**Interfacial shear from a curvature gradient: limits and scaling for copper on a silica plate**

Non-uniform annealing can leave a copper film with a misfit strain that varies with radius r. The interface then carries a shear traction, which follows from the gradient of the plate's total curvature.

**Premises and signs**

Two bonded elastic layers form an axisymmetric disc: a plate (s) of thickness h_s and, on top of it, a film (f) of uniform thickness h_f. Both are isotropic in the plane and obey linear Kirchhoff plate theory. No external load acts, and r lies away from film edges. The film's misfit strain ε_m(r) is its stress-free in-plane strain relative to the plate, equal in all in-plane directions and uniform through the film thickness.

Let z point from plate to film, and let w be the deflection along z. The curvatures are k_r = w″ and k_t = w′/r, with sum K = k_r + k_t. A prime means d/dr. The shear t is positive when the film pulls the plate outward. Define B = E/(1 − ν²) and D = Bh³/12 for each layer.

**From moment balance to shear**

The bending moments are M_r = −D(k_r + νk_t) and M_t = −D(k_t + νk_r). Since k_t′ = (k_r − k_t)/r, they satisfy

M_r′ + (M_r − M_t)/r = −DK′.

The interface shear acts at half a thickness from each mid-plane. With transverse forces V_s and V_f per unit length, moment balance gives

D_s K′ + V_s = t h_s/2
D_f K′ + V_f = t h_f/2.

Vertical balance makes r(V_s + V_f) constant. Without a point force at the centre this constant is zero. Adding the two equations gives

t = 2(D_s + D_f)K′/(h_s + h_f).

For h_f/h_s → 0 at fixed moduli,

**|t| = {E_s h_s²/[6(1 − ν_s²)]} |d(k_r + k_t)/dr|.**

Uniform K therefore means zero interior shear. On a full disc with a smooth centre, uniform K also gives w′ = Kr/2, so k_r and k_t are each uniform.

**Dimensional analysis**

In the thin-film limit t depends on E_s, ν_s, h_s and K′. As K′ has the dimension 1/length², linearity requires t = E_s h_s² K′ f(ν_s). The balance supplies f = 1/[6(1 − ν_s²)].

A film of finite thickness adds two ratios, η = h_f/h_s and p = B_f/B_s. Write C = B_s h_s²/6. Then

t = C K′ g, with g = (1 + pη³)/(1 + η).

**Regimes at a given curvature gradient**

- Thin film, η → 0: g = 1 − η + O(η²). The longer lever arm lowers the shear.
- Thick film, η → ∞: g = pη²[1 − 1/η + O(1/η²)]. The film's bending stiffness now sets the shear.
- Thickness crossover: the leading forms 1 and pη² meet at η = 1/√p, where g itself equals 1. Below this thickness ratio the thin-film formula overestimates |t|; above it, it underestimates |t|.
- Compliant film, p → 0 at fixed η: g = (1 + pη³)/(1 + η), with pη³ as the correction.
- Stiff film, p → ∞: g = [pη³/(1 + η)][1 + 1/(pη³)]. The two stiffness regimes cross at p = 1/η³.
- Poisson's ratio: 1/(1 − ν_s²) = 1 + ν_s² + O(ν_s⁴) near zero. With δ = 1/2 − ν_s, it is (4/3)(1 − 4δ/3) + O(δ²) near 1/2. Between 0 and 1/2 it rises steadily from 1 to 4/3, with no change of power law.

**Regimes at a given misfit gradient**

Let Θ be the in-plane dilatation u′ + u/r of a layer's mid-plane, where u is the radial displacement. Force balance and continuity at the interface give

B_s h_s Θ_s′ = −t
B_f h_f [Θ_f′ − (1 + ν_f)ε_m′] = t
Θ_f′ = Θ_s′ − (h_s + h_f)K′/2.

Eliminating Θ_s′, Θ_f′ and K′ yields

t = −(1 + ν_f)B_f h_f ε_m′ s
1/s = 1 + pη + 3pη(1 + η)²/(1 + pη³).

For a thin film s = 1 − 4pη + O(η²): the shear scales with h_f, and h_s enters through the correction. For a thick film s = [1/(pη)][1 − 4/(pη) + O(1/η²)], so t tends to −(1 + ν_f)B_s h_s ε_m′ and scales with h_s. The leading forms meet at η = 1/p.

**Radius and width of the annealed zone**

Take the model profile K = K₀ + ΔK exp(−r²/ℓ²). In the thin-film limit

|t| = (2C|ΔK|/ℓ) x exp(−x²), with x = r/ℓ.

- Near the centre, |t| = (2C|ΔK| r/ℓ²)(1 − x² + …).
- Far out, ln[|t|ℓ/(2C|ΔK|)] = −x² + ln x. The first term dominates and the second is its correction.
- The crossover from growth to decay is the maximum at r = ℓ/√2, where |t| = C|ΔK|√(2/e)/ℓ.
- At fixed r and ΔK, the width that gives the largest shear is ℓ = r.

**Numbers for copper on a silica plate**

Let every copper grain have a {111} plane parallel to the surface. The cubic constants are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa (compiled values, Blaschke, room temperature). The cubic compliances are

S11 = (C11 + C12)/[(C11 − C12)(C11 + 2C12)]
S12 = −C12/[(C11 − C12)(C11 + 2C12)]
S44 = 1/C44.

A unit stress along [1 −1 0] produces these strains along [1 −1 0] and [1 1 −2]:

a = (S11 + S12)/2 + S44/4
b = (S11 + 5S12)/6 − S44/12.

The film is isotropic in this plane, so B_f = a/(a² − b²) = 174 GPa and ν_f = −b/a = 0.500.

The silica plate is a model with assumed E_s = 70 GPa and ν_s = 0.17. These give p = 2.42. Take h_s = 500 µm, h_f = 1 µm, ℓ = 20 mm and a made-up curvature reading ΔK = 0.02 1/m.

1. The stiffness factor is C = 3000 N.
2. The thin-film shear peaks at r = 14.1 mm with |t| = 2.58 kPa.
3. Finite film thickness lowers this value by 0.200%.
4. The misfit amplitude follows from equating the two expressions for t: Δε_m = −C ΔK g/[(1 + ν_f)B_f h_f s] = −2.34 × 10⁻⁴. The minus sign means that the stress-free film is more contracted at the centre.
5. In the misfit law, finite thickness lowers the shear by 1.90%, more than in the curvature law. The ratio of the leading corrections is 4p = 9.67.

The same p gives the following factors:

| h_f/h_s | g, curvature law | s, misfit law |
|---|---|---|
| 1/100 | 0.990 | 0.911 |
| 1/10 | 0.911 | 0.472 |
| 1 | 1.71 | 0.0840 |
| 10 | 220 | 0.0347 |

The curvature factor has its minimum where 2pη³ + 3pη² = 1. For this model that is η = 0.336, with g = 0.817. It returns to 1 at η = 0.643, or h_f = 322 µm. The misfit-law crossover lies at η = 0.414, where s = 0.140.

How thick can the film become before the thin-film laws fail? The plot shows the factors g and s against η at fixed p = 2.42, with the thin-film limit at 1. The curvature factor dips only slightly before it crosses 1 at η = 0.643 and climbs steeply, whereas the misfit factor has already fallen to 0.472 at η = 1/10 and stays below 1.

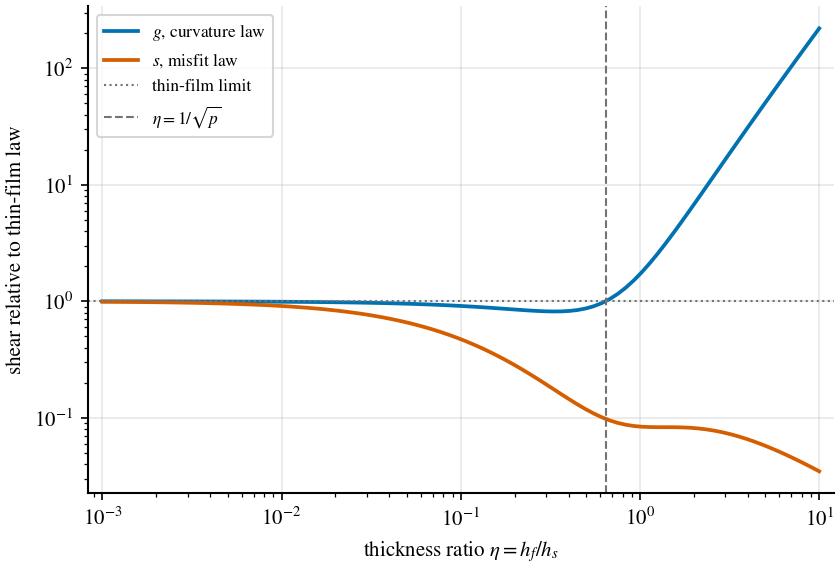

For the film treated here, the shear is thus read from the slope of K. The uniform part K₀ contributes nothing, and halving ℓ at fixed ΔK doubles the peak shear.